QUESTION: How should I shape one SRAM block at 0.5 V, and how does its delay grow with size?

I have a single SRAM block of M = 65536 cells, without partitions. It has R rows and K columns, so RK = M. I write the bitline delay as aR, because a longer bitline holds more capacitance, and the wordline delay as bK², because the wordline has no repeaters. My supply drops from 0.9 V to 0.5 V, the cell current becomes weak, and a goes up. Where do a and b come from, which K gives the least delay, and how does that delay depend on M? Should I keep the shape I had at 0.9 V?

ANSWER

Let the block be wider and shorter at the lower supply. The least delay lies at K₀ = (aM/(2b))^(1/3) and equals 3b^(1/3)(aM/2)^(2/3). The seven problems below build this up and end with your block.

Conventions: τ is the wordline delay plus the bitline delay. Decoder, driver and sense-amplifier times are set to zero. "Aspect ratio" means K/R, a ratio of cell counts. A subscript 0 marks the optimum.

PROBLEM 1. The bitline constant a

A precharged bitline passes R cells, each adding a fixed capacitance c_B. The selected cell draws a constant current I, and the other cells draw none. The sense amplifier needs a voltage swing s. Find the bitline delay.

Solution. The total capacitance is R c_B, so the bitline voltage falls at the rate I/(R c_B). The swing s is reached after

t_B = R c_B s / I = aR, with a = c_B s / I.

With c_B and s fixed, a is inversely proportional to the cell current. A current weaker by a factor g multiplies a by g.

PROBLEM 2. The wordline constant b

A wordline crosses K cells, each adding a series resistance r and a capacitance c_W to ground. An ideal driver steps its near end from 0 to V at t = 0. Take as delay of the far end the area t_W = ∫₀^∞ (1 − v_K/V) dt, known as the Elmore delay. Find t_W, first for a ladder of K lumped sections, then for a line with r and c_W spread evenly along each cell.

Solution. Resistor j carries the charging currents of all capacitors from j to K. Adding the voltage drops from the driver to the far end gives

V − v_K = Σ_{j=1..K} r Σ_{i=j..K} c_W dv_i/dt.

Integrate over time. Every capacitor charges from 0 to V, so each integral of dv_i/dt equals V. The inner sum has K − j + 1 terms. Hence

t_W = r c_W Σ_{j=1..K} (K − j + 1) = r c_W K(K + 1)/2.

For the spread-out line, divide each cell into w sections of resistance r/w and capacitance c_W/w. The same sum now has wK sections:

t_W = (r c_W/w²) · wK(wK + 1)/2 = r c_W K²/2 + r c_W K/(2w).

The last term vanishes as w → ∞, which leaves

t_W = bK², with b = r c_W/2.

The supply voltage V has cancelled. With r and c_W independent of voltage, b is the same at both supplies.

PROBLEM 3. The best number of columns

Minimise τ = aR + bK² at fixed M = RK, treating K as a continuous positive variable.

Solution. Insert R = M/K:

τ(K) = aM/K + bK²

dτ/dK = −aM/K² + 2bK = (2b/K²)(K³ − aM/(2b)).

The derivative is negative below K₀ and positive above it, where

K₀ = (aM/(2b))^(1/3).

This is therefore the single minimum over all K > 0. The matching number of rows is

R₀ = M/K₀ = (2bM²/a)^(1/3).

For the delay, use aM = 2bK₀³. The bitline part is aM/K₀ = 2bK₀², and the wordline part is bK₀². So the bitline takes two thirds of the least delay and the wordline one third. Their sum is

τ₀ = 3bK₀² = 3b (aM/(2b))^(2/3) = 3b^(1/3)(aM/2)^(2/3).

For a real block K₀ must also lie between 1 and M.

PROBLEM 4. The two-thirds law and the aspect ratio

Hold a and b fixed and let M grow. How do τ₀ and K₀/R₀ change? Compare with a block that grows in one direction.

Solution. Problem 3 gives K₀ ∝ M^(1/3), R₀ ∝ M^(2/3) and τ₀ ∝ M^(2/3). The aspect ratio is

K₀/R₀ = K₀²/M = (a/(2b))^(2/3) M^(−1/3).

Eight times as many cells thus call for twice the columns and four times the rows. The least delay becomes four times as long, and K/R is halved.

If K is frozen and rows are added, τ = aM/K + bK² approaches growth in proportion to M. If R is frozen and columns are added, τ = aR + bM²/R² approaches growth as M². Sharing the growth between both directions in the ratio above brings the exponent down to 2/3.

PROBLEM 5. A weaker cell current

A block is optimal for some a. Then the cell current falls by a factor g > 1, so a becomes ga while b stays. Compare the delay of the old shape with that of the new optimum.

Solution. In the old shape the bitline part, 2τ₀/3, grows by g, and the wordline part, τ₀/3, stays:

τ_old shape = τ₀(g + g + 1)/3.

After reshaping, K₀ grows by g^(1/3), R₀ shrinks by g^(1/3), and the least delay is

τ_reshaped = τ₀ g^(2/3).

The second is smaller, because the arithmetic mean of the three numbers g, g and 1 exceeds their geometric mean when g > 1. Reshaping exchanges part of the lengthened bitline delay for a longer wordline delay until the shares are two to one again.

PROBLEM 6. Columns in powers of two

M is a power of two, and K and R must be powers of two as well. Which K is best, and how much delay can this restriction cost?

Solution. Let K′ be twice K. Again using aM = 2bK₀³,

τ(K′) − τ(K) = 3bK² − (aM/K)/2 = (b/K)(3K³ − K₀³).

Doubling K shortens the delay as long as K < K₀/3^(1/3). The best choice is therefore the smallest power of two that is not below K₀/3^(1/3), provided it lies between 1 and M.

For the cost, set u = K/K₀. Then

τ/τ₀ = (u² + 2/u)/3.

The chosen u lies between 3^(−1/3) and twice that value. The curve falls up to u = 1 and rises after it, so its largest value on this interval is at an end. Both ends give 7/3^(5/3) = 1.122. The restriction costs at most 12.2 percent of τ₀.

PROBLEM 7. Your block at 0.5 V

Apply the result to M = 65536 at 0.5 V and compare with 0.9 V, both at T = 300 K. Since no cell data are given, use a model cell with these assumed parameters:

• bitline capacitance per cell c_B = 0.2 fF, sensing swing s = 100 mV
• wordline resistance per cell r = 10 Ω, wordline capacitance per cell c_W = 0.2 fF
• current scale I_s = 500 nA, threshold voltage V_th = 0.4 V, slope factor n = 1.3

The read path is assumed to act as one saturated transistor whose gate is at the supply voltage V:

I(V) = I_s [ln(1 + exp((V − V_th)/(2nφ)))]², with φ = k_B T/q,

where q is the elementary charge. The swing s is the same at both supplies.

Solution.

Step 1, the constants. The current law rises with V, so the lower supply gives the weaker current and the larger a:

at 0.9 V: I = 27.7 µA, a = 0.723 ps per row
at 0.5 V: I = 1.43 µA, a = 14.0 ps per row

The current falls by g = 19.3, and a rises by the same factor. At both supplies b = r c_W/2 = 1 fs.

Step 2, the continuous optimum. From Problem 3:

at 0.9 V: K₀ = 287, R₀ = 228, K₀/R₀ = 1.26, τ₀ = 0.247 ns
at 0.5 V: K₀ = 771, R₀ = 85, K₀/R₀ = 9.07, τ₀ = 1.78 ns

The column count grows by g^(1/3) = 2.68. The least delay grows by g^(2/3) = 7.21. Keeping the continuous optimum of 0.9 V would raise the delay by (g + g + 1)/3 = 13.2 instead.

Step 3, powers of two. At 0.9 V the limit K₀/3^(1/3) is 199, so the best block has 256 columns and 256 rows. At 0.5 V the limit is 535, so the best block has 1024 columns and 64 rows.

Step 4, the comparison at 0.5 V:

old shape, 256 columns: τ = 3.64 ns
new shape, 1024 columns: τ = 1.94 ns

The new shape spends 0.89 ns on the bitline and 1.05 ns on the wordline. These shares differ from two to one because K has been rounded to a power of two. The old shape takes 1.88 times as long as the new one.

The minimum of the delay moves to more columns and to a longer delay when the supply drops from 0.9 V to 0.5 V, while at large K the two curves merge because the wordline dominates. Plotted is τ = aM/K + bK² for the model cell, with M = 65536 cells, T = 300 K and the same b at both supplies. The vertical lines mark the old shape and the new shape.

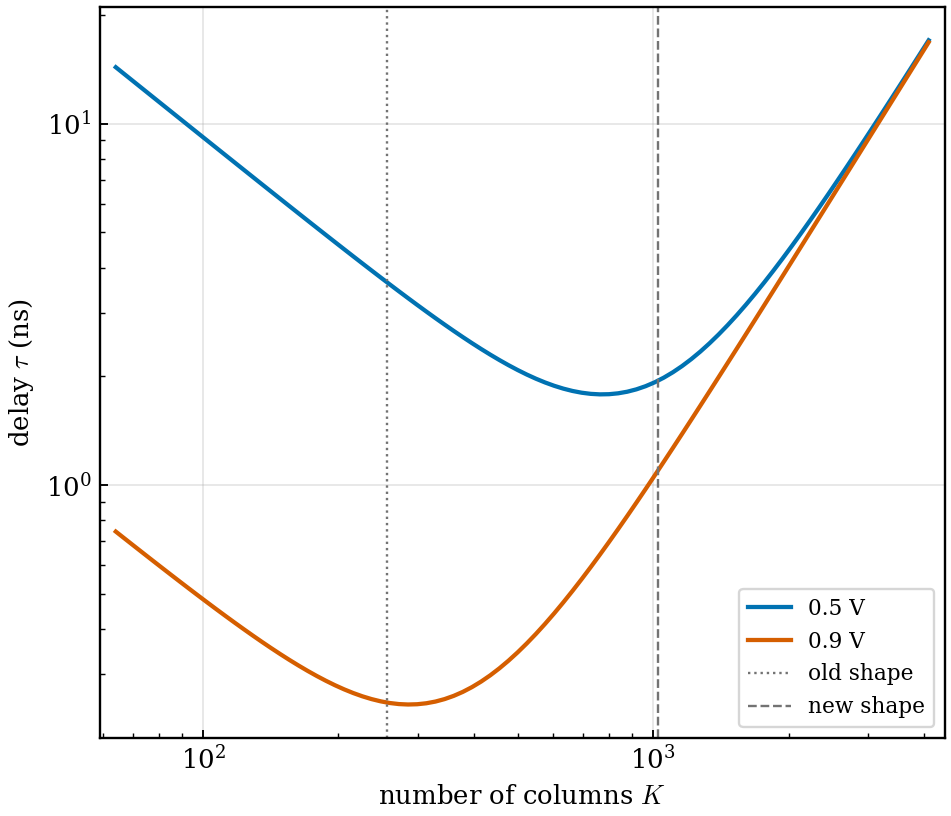

Step 5, growth with M. With the same cell at 0.5 V, an unpartitioned block of 8M cells has the continuous optimum K₀ = 1542 and τ₀ = 7.13 ns. That is four times the value for M cells, as M^(2/3) requires.

So for this model cell, do not keep the old shape: go from 256 to 1024 columns when the supply drops to 0.5 V.